# Loschmidt rate function and dynamical phase transitions of the transverse-field Ising chain

## Premises

Set $\hbar=1$, so that energies are angular frequencies. A ring of an even number $N\ge4$ of spins 1/2, with Pauli matrices $\sigma_j^{x,z}$ and $\sigma_{N+1}=\sigma_1$, has the Hamiltonian

$$H(g)=-J\sum_{j=1}^{N}\left(\sigma_j^x\sigma_{j+1}^x+g\,\sigma_j^z\right),\qquad J>0. \tag{1}$$

It commutes with the parity $P=\prod_j\sigma_j^z$. The ring is isolated and starts in $|\psi_0\rangle$, the lowest eigenstate of $H(g_0)$ with $P=+1$. At $t=0$ the field jumps from $g_0$ to $g_1$. Both fields are positive and different from 1.

The Loschmidt amplitude and the rate function per site are

$$G(t)=\langle\psi_0|e^{-iH(g_1)t}|\psi_0\rangle,\qquad \lambda_N(t)=-\frac1N\ln|G(t)|^2,\qquad \lambda=\lim_{N\to\infty}\lambda_N .$$

A dynamical phase transition is a time $t>0$ at which $\lambda(t)$ is not analytic. At such a time $\lambda$ is defined by continuity.

For $0\le k\le\pi$ define an energy and an angle $\theta_k\in[0,\pi]$ by

$$\varepsilon_k(g)=2J\sqrt{1+g^2-2g\cos k},\qquad \cos\theta_k(g)=\frac{2J(g-\cos k)}{\varepsilon_k(g)},\qquad \sin\theta_k(g)=\frac{2J\sin k}{\varepsilon_k(g)}. \tag{2}$$

Write $\varepsilon_k$ without argument for $\varepsilon_k(g_1)$, and put $\phi_k=[\theta_k(g_0)-\theta_k(g_1)]/2$. Sums and products over $k>0$ run over $k_m=(2m-1)\pi/N$ with $m=1,\dots,N/2$.

## Statement

**Amplitude.** With $E_1=-\sum_{k>0}\varepsilon_k$,

$$G(t)=e^{-iE_1t}\prod_{k>0}\left[\cos^2\phi_k+\sin^2\phi_k\,e^{-2i\varepsilon_kt}\right]. \tag{3}$$

**Rate function.**

$$\lambda(t)=-\frac1{2\pi}\int_0^\pi dk\,\ln L_k(t),\qquad L_k(t)=\cos^2\varepsilon_kt+\cos^22\phi_k\,\sin^2\varepsilon_kt. \tag{4}$$

**Critical times.** If $g_0$ and $g_1$ lie on the same side of 1, $\lambda$ is analytic at all real times. If they lie on opposite sides, it is analytic for $t>0$ except at

$$t_n=\frac{\pi}{\varepsilon^*}\left(n+\frac12\right),\qquad n=0,1,2,\dots, \tag{5}$$

where $\varepsilon^*$ is the energy $\varepsilon_k$ at the critical momentum $k^*$:

$$\cos k^*=\frac{1+g_0g_1}{g_0+g_1},\qquad \varepsilon^*=2J\sqrt{\frac{(g_1-g_0)(g_1^2-1)}{g_0+g_1}}. \tag{6}$$

**Cusps.** At $t_n$ the rate function is continuous and its slope jumps by

$$D_n=\dot\lambda(t_n^+)-\dot\lambda(t_n^-)=-\frac{2a\,\varepsilon^*}{a^2+v^2t_n^2},\qquad a=\frac{g_0+g_1}{|g_1-g_0|},\qquad v=\frac{4J^2g_1\sin k^*}{\varepsilon^*}. \tag{7}$$

## Proof

### 1. From spins to fermions

The Jordan–Wigner transformation introduces fermion operators $c_j$, with $n_j=c_j^\dagger c_j$, through

$$\sigma_j^z=1-2n_j,\qquad \sigma_j^x=\prod_{l<j}(1-2n_l)\,(c_j^\dagger+c_j).$$

In the product of two neighbouring $\sigma^x$ the strings cancel except for the factor $1-2n_j$. Since $(c_j^\dagger+c_j)(1-2n_j)=c_j^\dagger-c_j$,

$$\sigma_j^x\sigma_{j+1}^x=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}),\qquad j<N.$$

The string of the last site equals $P(1-2n_N)$, so the bond that closes the ring is $-P(c_N^\dagger-c_N)(c_1^\dagger+c_1)$. Parity is conserved and equals $+1$, which means an even number of fermions. The closing bond therefore has the same form as the others if $c_{N+1}=-c_1$, and

$$H=-J\sum_j\left(c_j^\dagger c_{j+1}+c_j^\dagger c_{j+1}^\dagger+\text{h.c.}\right)+Jg\sum_j(2n_j-1).$$

### 2. One two-level system for each pair of momenta

Substitute $c_j=e^{i\pi/4}N^{-1/2}\sum_ke^{ikj}c_k$. The antiperiodic boundary condition requires $e^{ikN}=-1$, which selects the momenta $\pm k_m$. The sums over sites give

$$\sum_j\left(c_j^\dagger c_{j+1}+\text{h.c.}\right)=2\sum_{k>0}\cos k\,(n_k+n_{-k}),$$

$$\sum_jc_j^\dagger c_{j+1}^\dagger=-i\sum_ke^{ik}c_k^\dagger c_{-k}^\dagger=2\sum_{k>0}\sin k\;c_k^\dagger c_{-k}^\dagger .$$

The last equality uses $c_{-k}^\dagger c_k^\dagger=-c_k^\dagger c_{-k}^\dagger$. The set of the $k_m$ is symmetric under $k\to\pi-k$, so $\sum_{k>0}\cos k=0$. Hence $H=\sum_{k>0}H_k$ with

$$H_k=2J\left[(g-\cos k)(n_k+n_{-k}-1)-\sin k\,\left(c_k^\dagger c_{-k}^\dagger+c_{-k}c_k\right)\right].$$

Different $H_k$ commute, because they are bilinear in different fermion operators. Each $H_k$ annihilates the two states in which one of $k$ and $-k$ is occupied. On the empty state $|{\uparrow}\rangle$ and the pair state $|{\downarrow}\rangle=c_k^\dagger c_{-k}^\dagger|{\uparrow}\rangle$ it acts as

$$H_k=-2J\left[(g-\cos k)\,\tau^z+\sin k\,\tau^x\right]=-\varepsilon_k(g)\left[\cos\theta_k\,\tau^z+\sin\theta_k\,\tau^x\right], \tag{8}$$

where $\tau^{x,y,z}$ are Pauli matrices in this basis. The eigenstates with energies $-\varepsilon_k(g)$ and $+\varepsilon_k(g)$ are

$$|-,g\rangle=\cos\frac{\theta_k}{2}|{\uparrow}\rangle+\sin\frac{\theta_k}{2}|{\downarrow}\rangle,\qquad |+,g\rangle=-\sin\frac{\theta_k}{2}|{\uparrow}\rangle+\cos\frac{\theta_k}{2}|{\downarrow}\rangle .$$

The product of the states $|-,g_0\rangle$ over all $k>0$ minimises every $H_k$ and has even fermion number. It is therefore $|\psi_0\rangle$.

### 3. The amplitude

The addition theorems for sine and cosine express the initial state of a mode in the eigenstates after the quench:

$$|-,g_0\rangle=\cos\phi_k\,|-,g_1\rangle+\sin\phi_k\,|+,g_1\rangle .$$

The two components acquire the phases $e^{i\varepsilon_kt}$ and $e^{-i\varepsilon_kt}$. The modes evolve independently, so $G=\prod_{k>0}G_k$ with

$$G_k(t)=\cos^2\phi_k\,e^{i\varepsilon_kt}+\sin^2\phi_k\,e^{-i\varepsilon_kt}=\cos\varepsilon_kt+i\cos2\phi_k\,\sin\varepsilon_kt. \tag{9}$$

Taking $e^{i\varepsilon_kt}$ out of each factor proves (3). The second form shows that $|G_k|^2$ is the function $L_k$ of (4).

### 4. Zeros of the mode amplitude

By (9), $G_k$ vanishes at real $k$ and $t$ if and only if both $\cos\varepsilon_kt=0$ and $\cos2\phi_k=0$. Inserting (2) in $\cos2\phi_k=\cos[\theta_k(g_0)-\theta_k(g_1)]$ gives

$$\cos2\phi_k=\frac{4J^2\left[1+g_0g_1-(g_0+g_1)\cos k\right]}{\varepsilon_k(g_0)\,\varepsilon_k(g_1)}. \tag{10}$$

The denominator is positive on $[0,\pi]$ because neither field equals 1. The numerator vanishes when $\cos k$ takes the value in (6). That value is positive and satisfies

$$1-\cos k^*=\frac{(1-g_0)(g_1-1)}{g_0+g_1}.$$

A real $k^*$ thus exists if and only if the two fields lie on opposite sides of 1, and it is then unique in $(0,\pi)$. Its energy follows from (2):

$$\frac{\varepsilon^{*2}}{4J^2}=\frac{(1+g_1^2)(g_0+g_1)-2g_1(1+g_0g_1)}{g_0+g_1}=\frac{(g_1-g_0)(g_1^2-1)}{g_0+g_1}.$$

This proves (6). The remaining condition, $\cos\varepsilon^*t=0$, gives the times (5).

### 5. The infinite chain

The product form of $G$ gives

$$\lambda_N(t)=-\frac1N\sum_{k>0}\ln L_k(t). \tag{11}$$

At a time when no $G_k$ with $0\le k\le\pi$ vanishes, $\ln L_k(t)$ is analytic in $k$ and $t$ on the whole closed interval. Then (11) is a Riemann sum with spacing $2\pi/N$ and converges to (4). An integral of an analytic function over a compact interval is analytic in its parameter, so $\lambda$ is analytic at that time. This covers all times for a quench that does not cross $g=1$, and all positive $t\ne t_n$ for one that does.

### 6. The cusp

Two slopes at $k^*$ are needed. Differentiating (2) gives $d\varepsilon_k/dk=v$, with $v$ as in (7). From (6) and its counterpart for $\varepsilon_{k^*}(g_0)$, obtained by exchanging the fields,

$$\sin^2k^*=\frac{(1-g_0^2)(g_1^2-1)}{(g_0+g_1)^2},\qquad \varepsilon_{k^*}(g_0)\,\varepsilon^*=4J^2|g_1-g_0|\sin k^* .$$

The numerator of (10) has the slope $4J^2(g_0+g_1)\sin k^*$ at its zero, so $d\cos2\phi_k/dk=a$ there.

Since $\sin\varepsilon^*t_n=(-1)^n$, the derivatives of (9) at $(k^*,t_n)$ are

$$\partial_kG_k=(-1)^n(ia-vt_n),\qquad \partial_tG_k=-(-1)^n\varepsilon^* .$$

The first is nonzero. By the analytic implicit function theorem, $G_k(t)$ has a simple zero at a complex momentum $\kappa(t)=x(t)+iy(t)$ that is analytic in $t$, with $\kappa(t_n)=k^*$ and

$$\dot\kappa(t_n)=-\frac{\partial_tG_k}{\partial_kG_k}=\frac{\varepsilon^*}{ia-vt_n},\qquad \dot y(t_n)=-\frac{a\,\varepsilon^*}{a^2+v^2t_n^2}. \tag{12}$$

The zero therefore crosses the real axis at $t_n$.

In a small fixed window around $k^*$, and for $t$ near $t_n$, write $G_k=(k-\kappa)\,w(k,t)$ with $w$ analytic and nonzero. The factor $w$ and the momenta outside the window contribute analytic terms to (4). What remains is the integral of $\ln[(k-x)^2+y^2]$ over the window. Split it at $k=x$ and put $q=|k-x|$. Each part, of length $u>0$, equals

$$\int_0^u dq\,\ln(q^2+y^2)=u\ln(u^2+y^2)-2u-2y\arctan\frac yu+\pi|y| .$$

The first three terms are analytic in $t$ near $t_n$. The two parts together supply $2\pi|y|$, so (4) becomes

$$\lambda(t)=\lambda_{\rm reg}(t)-|y(t)|,$$

with $\lambda_{\rm reg}$ analytic at $t_n$. This function is continuous, and its slope jumps by $-2|\dot y(t_n)|$. Inserting (12) proves (7) and shows that every $t_n$ is a dynamical phase transition.

## Illustration: a superconducting qubit simulating single modes

Model the qubit as a two-level system without decoherence. In the frame rotating with its drive, take its Hamiltonian to be

$$H_{\rm q}=-\tfrac12\left(\Delta\,\tau^z+\Omega\,\tau^x\right),$$

with detuning $\Delta$ and Rabi frequency $\Omega$. This equals (8) at $g=g_1$ for

$$\Delta=4J(g_1-\cos k),\qquad \Omega=4J\sin k .$$

One run starts in $|{\uparrow}\rangle$ and has three steps, with the rotations treated as instantaneous.

1. The rotation $\exp[-i\theta_k(g_0)\tau^y/2]$ prepares $|-,g_0\rangle$.
2. The qubit evolves under $H_{\rm q}$ for a time $t$.
3. The rotation is undone and the qubit is measured.

The probability of finding $|{\uparrow}\rangle$ is $|\langle-,g_0|e^{-iH_{\rm q}t}|-,g_0\rangle|^2=L_k(t)$.

Take the quench from $g_0$ = 0.5 to $g_1$ = 2 and an assumed coupling $J/2\pi$ = 1 MHz. Equation (6) gives $k^*$ = 0.644 and $\varepsilon^*/2\pi$ = 2.68 MHz. The first two critical times are $t_0$ = 93.2 ns and $t_1$ = 280 ns. Three modes have the following settings and return probabilities.

| $k$ | $\theta_k(g_0)$ (rad) | $\Delta/2\pi$ (MHz) | $\Omega/2\pi$ (MHz) | $L_k(t_0)$ |
|---|---|---|---|---|
| $k^*/2$ | 2.53 | 4.21 | 1.26 | 0.430 |
| $k^*$ | 2.03 | 4.80 | 2.40 | 0 |
| $2k^*$ | 1.35 | 6.88 | 3.84 | 0.697 |

At $k^*$ the initial Bloch vector is perpendicular to the precession axis $(\Omega,0,\Delta)$, because $\cos2\phi_{k^*}=0$. It precesses at the angular frequency $2\varepsilon^*$, and at $t_0$ it has made half a turn into the orthogonal state.

Running the 16 momenta $k_m$ of a ring with $N$ = 32 one after another and inserting the probabilities in (11) gives $\lambda_N$. The table compares it with the integral (4).

| Time | $t$ (ns) | $\lambda_N$ | $\lambda$ |
|---|---|---|---|
| $t_0/2$ | 46.6 | 0.159 | 0.159 |
| $t_0$ | 93.2 | 0.350 | 0.366 |
| $2t_0$ | 186 | 0.0885 | 0.0885 |
| $t_1$ | 280 | 0.221 | 0.236 |

None of these momenta equals $k^*$. The nearest is $k_4$ = 0.687, with $L_{k_4}(t_0)$ = 0.00715. By step 4 no factor of $G$ vanishes at any real time, so $\lambda_N$ is analytic for this ring.

The cusps appear in the limit $N\to\infty$. With $a$ = 1.67 and $vt_0$ = 1.05, equation (7) gives slope jumps of $D_0$ = −0.0145 ns$^{-1}$ at $t_0$ and $D_1$ = −0.00444 ns$^{-1}$ at $t_1$.

The figure compares the rate function $\lambda$ of the infinite chain with $\lambda_N$ of the ring with $N$ = 32 in a narrow window around the first critical time, for the same quench from $g_0$ = 0.5 to $g_1$ = 2 and $J/2\pi$ = 1 MHz. The infinite chain has a cusp of height 0.366 at $t_0$, where its slope jumps by $D_0$. The ring instead passes through a rounded maximum slightly earlier and is smooth at $t_0$.

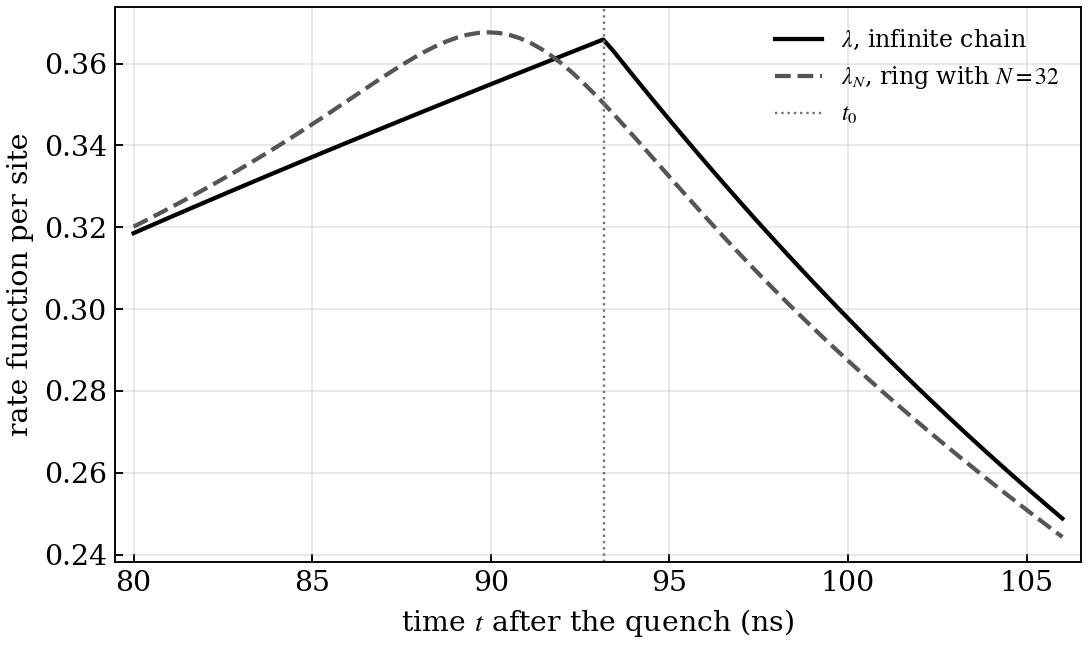

